Some quantities are sums over many length scales, and the total alone doesn't tell you which scales built it. A running-sum plot does: the horizontal axis is the point where you stop adding, and the height is what you have collected so far.

Here the sum is the shift of a band edge in a polar insulator. An added electron or hole polarizes the surrounding ions, which lowers its energy and moves its band edge into the gap. Each wavevector $q$ is one Fourier component of that polarization, with large $q$ meaning short distances. The material is a model with round parameters: parabolic bands, one optical phonon of 60 meV, and a shift calculated to first order in the lattice response.

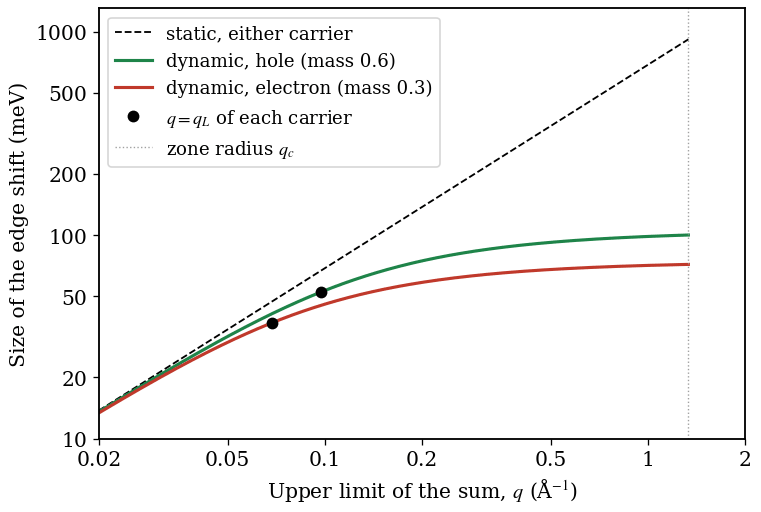

**Step 1: read slopes before heights.** Both axes are logarithmic, so a straight line is a power law. Follow the dashed line through one decade of $q$, from 0.1 to 1 Å⁻¹: it also climbs one decade. The sum is proportional to $q$, so every equal slice of $q$ adds the same amount. The Coulomb interaction weakens as $1/q^2$, but the number of wavevectors in a shell grows as $q^2$, and the two cancel.

This has a consequence that the logarithmic axis compresses. The stretch from 0.5 Å⁻¹ to the dotted line is short on the page, yet the dashed line collects more than 60 percent of its total there. Over the same stretch, the green curve gains only about 8 meV.

**Step 2: ask whether the end point matters.** The dotted line marks the zone radius, where the crystal runs out of wavevectors. Suppose the radius were half as large. The dashed result would halve, while each coloured one would drop by 5 percent or less. A curve that arrives flat has a total set by something inside the plot; a curve that arrives climbing has a total set by its boundary.

**Step 3: find the scale at the bend.** The dashed line assumes that the ions respond fully, however fast the carrier moves. The coloured curves let them respond at their own pace. Taking up wavevector $q$ costs a carrier of mass $m$ the kinetic energy $\hbar^2q^2/2m$. When this exceeds the phonon energy $\hbar\omega$, the ions can no longer keep up. The two energies are equal at

$$q_L=\frac{\sqrt{2m\hbar\omega}}{\hbar},$$

which is where the black dots sit. Each slice of $q$ is reduced by the factor $1/(1+q^2/q_L^2)$, and the running sum becomes

$$\Delta(q)=C\,q_L\arctan\frac{q}{q_L},$$

where $C$ is the constant of the dashed line, $\Delta_{\text{static}}=Cq$.

At a dot, the slice being added is already down to half its static value, but the sum is still $\pi/4$, or 79 percent, of the dashed line above it. A running sum remembers its earlier slices, so it bends late. To locate a cutoff, don't wait for the curve to look flat.

The dots also give a quick forecast. Since $\arctan 1$ is half of $\arctan\infty$, a dot stands at half the height that its curve would reach in an unlimited zone. Read the height of the red dot, double it, and compare with the right-hand end of the red curve. The small shortfall is what the finite zone leaves out.

**Step 4: turn the shape into a scaling law.** In the formula, $q_L$ sets both the horizontal scale and the height. Multiply it by any factor, and the whole curve moves by that factor along both axes. On logarithmic paper this is a rigid slide parallel to the dashed line. You can check it with a ruler: the line through the two dots runs parallel to the dashed one. The hole has twice the electron's mass, so the step between the dots is a factor $\sqrt2$ in each direction.

The law is therefore

$$\Delta_{\text{total}}\propto q_L\propto\sqrt{m\omega},$$

as long as $q_L$ lies far to the left of the dotted line and the dielectric constants stay fixed. Changing those would alter $C$ and move all three curves vertically together.

**Now use it on new materials.** Keep the dielectric constants and the zone radius.

*A hole of mass 0.6 with a 30 meV phonon.* The product $m\omega$ equals that of the present electron. No new curve is needed: the answer is the red one.

*An electron of mass 0.15 with a 30 meV phonon.* The product is a quarter of the present electron's, so $q_L$ halves. Slide the red curve down and left by a factor of two. Its new dot stands at half the old dot's height, and its total is about twice that. The new total is thus close to the height of the red dot already drawn. The dashed line hasn't moved, so the assumption of fully responding ions now overstates the shift about 25 times.

Before sliding much further, check the coupling strength, which grows as $\sqrt{m/\omega}$. It is 1.2 for the electron drawn here and 1.8 for the hole, in the usual dimensionless Fröhlich measure. Heavy carriers with slow phonons push it up until a first-order shift no longer describes them. The second example keeps $m/\omega$ unchanged, and so stays at 1.2.